# Buffer strength of hydrogen–water gas against an oxygen leak

**Student:** Forming gas with a little water in it contains much more hydrogen than water. If oxygen leaks in, the hydrogen can turn it into water. Why should the oxygen potential move at all?

**Lecturer:** Because the equilibrium oxygen pressure depends on the ratio of water to hydrogen, and turning leaked oxygen into water changes that ratio. What we want is the size of the change. For $N$ moles of H₂ and H₂O together, with water fraction $y$, I claim

$$\frac{d\ln p_{\mathrm{O_2}}}{dn_{\mathrm O}}=\frac{2}{N\,y(1-y)}$$

when free O₂ is negligible in a sense we shall derive. At fixed $N$ this expression is least at $y=1/2$, where it equals $8/N$.

**Student:** Then start with the premises, so that I know what I am agreeing to.

**Lecturer:** There are four.

1. The gas fills a rigid vessel of volume $V$ at a fixed, uniform temperature $T$. It consists of H₂, H₂O, O₂ and inert N₂.
2. The mixture is ideal, so each species has partial pressure $p_i=n_iRT/V$.
3. The leak brings in O₂, with or without N₂, and no hydrogen in any form. Nothing leaves the gas, and the walls neither take up nor release hydrogen or oxygen.
4. After each small addition, the reaction $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$ returns to equilibrium at the same $T$.

Let $h$, $w$ and $x$ be the moles of H₂, H₂O and O₂. Then $N=h+w$ and $y=w/N$, with $0<y<1$. The symbol $n_{\mathrm O}$ means moles of oxygen *atoms* in the gas, whatever molecule they sit in. I write $a=p_{\mathrm{O_2}}/p^\circ$, where $p^\circ$ is the standard pressure, so that the logarithm has a pure number as its argument. Since $p^\circ$ is constant, $d\ln a=d\ln p_{\mathrm{O_2}}$.

## The ratio sets the oxygen pressure

**Student:** You said the ratio of water to hydrogen fixes the oxygen pressure. Where does that come from?

**Lecturer:** From the equilibrium condition. At fixed $T$ and $V$, the Helmholtz energy is stationary with respect to the advance $\xi$ of the reaction. An advance $d\xi$ makes $d\xi$ moles of water and uses $d\xi$ moles of hydrogen and $\tfrac12 d\xi$ moles of O₂. Hence

$$\left(\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}}-\tfrac12\mu_{\mathrm{O_2}}\right)d\xi=0 .$$

The bracket must vanish. For an ideal mixture, $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$. Inserting this and collecting the logarithms gives

$$\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}\,a^{1/2}}=K,\qquad \ln K=-\frac{\mu^\circ_{\mathrm{H_2O}}-\mu^\circ_{\mathrm{H_2}}-\tfrac12\mu^\circ_{\mathrm{O_2}}}{RT}.$$

The two partial pressures share the factor $RT/V$, so their ratio is the mole ratio:

$$\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=\frac{w}{h}=\frac{y}{1-y}.$$

Solving for $a$ and taking the logarithm, we have

$$\ln a=2\ln\frac{y}{1-y}-2\ln K. \tag{1}$$

**Student:** And the 2 in front is there because the reaction contains half an O₂?

**Lecturer:** Yes. The oxygen pressure enters $K$ as a square root, so $a$ is proportional to the square of the water-to-hydrogen ratio. Now differentiate (1). Because $T$ is fixed, $K$ is constant, and

$$\frac{d\ln a}{dy}=2\left(\frac1y+\frac1{1-y}\right)=\frac{2}{y(1-y)}. \tag{2}$$

## Counting the atoms

**Student:** That is a derivative with respect to $y$. The leak does not deliver $y$; it delivers oxygen atoms.

**Lecturer:** So we need two atom balances. Every H₂ and every H₂O carries two hydrogen atoms, so the gas holds $2h+2w=2N$ moles of hydrogen atoms. By premise 3 this number is constant, and therefore $N$ is constant. The reaction converts hydrogen into water without changing their sum.

Each H₂O carries one oxygen atom and each O₂ carries two:

$$n_{\mathrm O}=w+2x=Ny+2x .$$

With $N$ constant,

$$dn_{\mathrm O}=N\,dy+2\,dx. \tag{3}$$

**Student:** You could drop the $dx$ now and be finished.

**Lecturer:** We could, but then we would have no criterion for dropping it. Keep it for three more lines. The ideal-gas law gives

$$x=c\,a,\qquad c=\frac{p^\circ V}{RT}.$$

Here $c$ is constant, so $dx=c\,da=x\,d\ln a$. Equation (2) gives $dy=\tfrac12y(1-y)\,d\ln a$. Put both into (3):

$$\frac{dn_{\mathrm O}}{d\ln a}=\frac{N\,y(1-y)}{2}+2x. \tag{4}$$

This is the buffer strength: the moles of oxygen atoms needed per unit rise of $\ln p_{\mathrm{O_2}}$. The first term is oxygen stored by converting hydrogen into water. The second is oxygen stored as free O₂.

**Student:** So the sensitivity is the reciprocal of that?

**Lecturer:** Yes. The right side of (4) is positive, so $n_{\mathrm O}$ rises steadily with $\ln a$ and the relation can be inverted. Factoring out the first term,

$$\frac{d\ln p_{\mathrm{O_2}}}{dn_{\mathrm O}}=\frac{2}{N\,y(1-y)}\;\frac{1}{1+\varepsilon},\qquad \varepsilon=\frac{4x}{N\,y(1-y)}. \tag{5}$$

Now "free O₂ is negligible" has a definite meaning: $\varepsilon\ll1$. Under that condition,

$$S\equiv\frac{2}{N\,y(1-y)} \tag{6}$$

replaces the full sensitivity, and it exceeds the full value by the relative amount $\varepsilon$.

**Student:** Is it enough that $x$ is small compared with $N$?

**Lecturer:** No. The comparison is between $4x$ and $N\,y(1-y)$. The latter can itself be small compared with $N$, when $y$ is near 0 or near 1.

## Where the sensitivity is least

**Student:** Let me check the minimum. Completing the square gives

$$y(1-y)=\frac14-\left(y-\frac12\right)^2 .$$

The largest value is $1/4$, at $y=1/2$. So $S$ has its least value there, $2/(N/4)=8/N$.

**Lecturer:** Correct. The buffer strength without free O₂ is then at its largest, $N/8$ moles of oxygen atoms per unit of $\ln p_{\mathrm{O_2}}$.

**Student:** But equation (4) has that extra $2x$. Does the full sensitivity also have its least value at $y=1/2$?

**Lecturer:** It does not. From (1), $x=c\,y^2/[K^2(1-y)^2]$. At $y=1/2$ the first term of (4) is stationary, while the second has the slope

$$\left.\frac{d(2x)}{dy}\right|_{y=1/2}=\frac{16c}{K^2}>0 .$$

So the full buffer strength is still rising at $y=1/2$. Moreover, as $y\to1$ the amount $x$ grows without bound, and the full sensitivity tends to zero. The minimum $8/N$ belongs to formula (6), and (6) stands for the full sensitivity at those compositions where $\varepsilon\ll1$.

**Student:** Then what happens to (6) itself as $y\to1$?

**Lecturer:** It diverges, because hardly any hydrogen is left to convert. In the same limit $\varepsilon$ diverges too, so the condition for using (6) has been lost. The two statements agree: the factor $1/(1+\varepsilon)$ in (5) turns the divergence into a decay to zero.

## Why plentiful hydrogen is not enough

**Student:** My first objection still bothers me. If hydrogen is plentiful, there is plenty to react with the leak. Why isn't that a strong buffer?

**Lecturer:** Write (6) in terms of the two amounts. With $Ny=w$ and $N(1-y)=h$,

$$S=\frac{2}{N}\left(\frac1y+\frac1{1-y}\right)=\frac2w+\frac2h. \tag{7}$$

The two reciprocals add, so the smaller amount contributes the larger term. Plentiful hydrogen makes $2/h$ small but does nothing to $2/w$. One mole of oxygen atoms adds one mole of water, and if there was little water to start with, that is a large *relative* change. The logarithm responds to relative changes.

**Student:** So hydrogen determines how much oxygen can be taken up, and water determines how steady the potential is while that happens?

**Lecturer:** For $w\ll h$, that is what (7) says. The capacity before the hydrogen is used up is $h$ moles of oxygen atoms, while the initial sensitivity is close to $2/w$.

**Student:** Then suppose I keep the hydrogen fixed and add water. Is there still a best composition at $y=1/2$?

**Lecturer:** No, because $N$ now changes. At fixed $h$, equation (7) gives $\partial S/\partial w=-2/w^2<0$. More water lowers the sensitivity at every composition, towards the limit $2/h$. The value $y=1/2$ is the best division of a *fixed* total $N$ between hydrogen and water. Adding water also raises the oxygen pressure itself, by (1), so a steadier potential obtained this way is a higher one.

## Two conventions that change the factor

**Student:** A leak delivers O₂ molecules. Should the factor be 4 instead of 2?

**Lecturer:** Per mole of O₂ admitted, yes. One mole of O₂ contains two moles of oxygen atoms, so the sensitivity per mole of molecules is $4/[N\,y(1-y)]$. Formula (6) counts atoms.

**Student:** And "oxygen potential" sometimes means an energy.

**Lecturer:** With $\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln a$, multiply by $RT$:

$$\frac{d\mu_{\mathrm{O_2}}}{dn_{\mathrm O}}=\frac{2RT}{N\,y(1-y)}\qquad(\varepsilon\ll1).$$

This is the potential per mole of O₂ molecules. Per mole of oxygen atoms, $\mu_{\mathrm O}=\tfrac12\mu_{\mathrm{O_2}}$, and the factor 2 becomes 1.

**Student:** What about the nitrogen that comes in with an air leak?

**Lecturer:** In a rigid vessel it leaves $h$, $w$, $x$ and their partial pressures unchanged, so it appears in none of our equations.

## A leak of finite size

**Student:** A derivative describes an infinitesimal leak. What if the leak delivers $\delta$ moles of oxygen atoms?

**Lecturer:** Integrate (6), provided $\varepsilon\ll1$ along the whole path. Start from $w$ and $h$. After $s$ moles of atoms have been taken up, the amounts are $w+s$ and $h-s$. By (7),

$$\Delta\ln p_{\mathrm{O_2}}=\int_0^{\delta}\left(\frac{2}{w+s}+\frac{2}{h-s}\right)ds
=2\ln\frac{(w+\delta)\,h}{w\,(h-\delta)},\qquad 0\le\delta<h. \tag{8}$$

The same expression follows from subtracting (1) at the start from (1) at the end, since the ratio moves from $w/h$ to $(w+\delta)/(h-\delta)$.

**Student:** Can I estimate the result by multiplying the initial $S$ by $\delta$?

**Lecturer:** For a small leak, yes, and the sign of the error is known. While $y$ stays below $1/2$, $y(1-y)$ rises as water forms, so $S$ falls along the path. The product $S\delta$ with the initial $S$ therefore overestimates the change.

**Student:** And if $\delta$ exceeds $h$?

**Lecturer:** Then there is not enough hydrogen. The final water cannot exceed $N$, so the oxygen balance requires $2x>w+\delta-N=\delta-h$ at the end. At least that much oxygen remains free, and (8) no longer applies.

## Forming gas with a little water

**Student:** Let me try it on forming gas with 5 percent hydrogen and 0.1 percent water, the rest nitrogen.

**Lecturer:** Take the percentages as mole fractions of the equilibrated gas, and let the vessel hold 1 mol in total before the leak. Let the total pressure then be $p^\circ$, so that $c$ equals this total amount. For the check on free O₂ we need $K$; I use an assumed value of 10¹⁰, which makes this a model gas.

**Student:** The amounts are $w=$ 0.00100 mol and $h=$ 0.0500 mol. So $N=$ 0.0510 mol and $y=$ 0.0196. Formula (6) gives

$S=$ 2040 per mole of oxygen atoms.

At the same $N$ but with $y=1/2$, it would be

$8/N=$ 157 per mole of oxygen atoms.

The forming gas is more sensitive by a factor of 13.0.

**Lecturer:** Now admit 5 × 10⁻⁵ mol of O₂.

**Student:** That is $\delta=$ 1.00 × 10⁻⁴ mol of atoms. The linear estimate is $S\delta=$ 0.204. Equation (8) gives $\Delta\ln p_{\mathrm{O_2}}=$ 0.195, which is smaller, as you said it must be. The oxygen pressure rises by a factor of 1.21.

**Lecturer:** And the condition on free O₂?

**Student:** Along the path $x$ rises, and it ends no higher than $c\,(w+\delta)^2/[K^2(h-\delta)^2]$, because free O₂ can only reduce the water formed. Since $y$ stays below $1/2$, $y(1-y)$ is never below its initial value. Using the largest $x$ with the smallest $y(1-y)$, I get $\varepsilon\le$ 2.0 × 10⁻²⁰ throughout.

**Lecturer:** So $\varepsilon\ll1$ holds in this model, and (6) and (8) may be used. The leak consumes a fraction 0.00200 of the hydrogen but adds a fraction 0.100 to the water. The second fraction, through the term $2/w$, produces most of the shift in the oxygen potential.

Which of the two amounts, water or hydrogen, controls the sensitivity at a given composition? The plot shows $S$ and its two terms from (7) against $y$, with $N$ held at 0.0510 mol and free O₂ neglected. At the marked forming gas the water term makes up nearly all of $S$, while at $y=1/2$ the two terms are equal and $S$ is least.

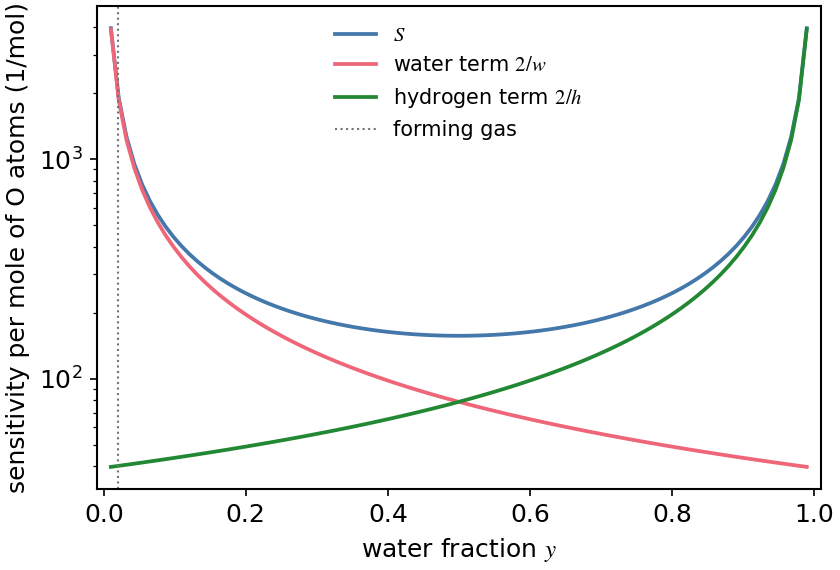

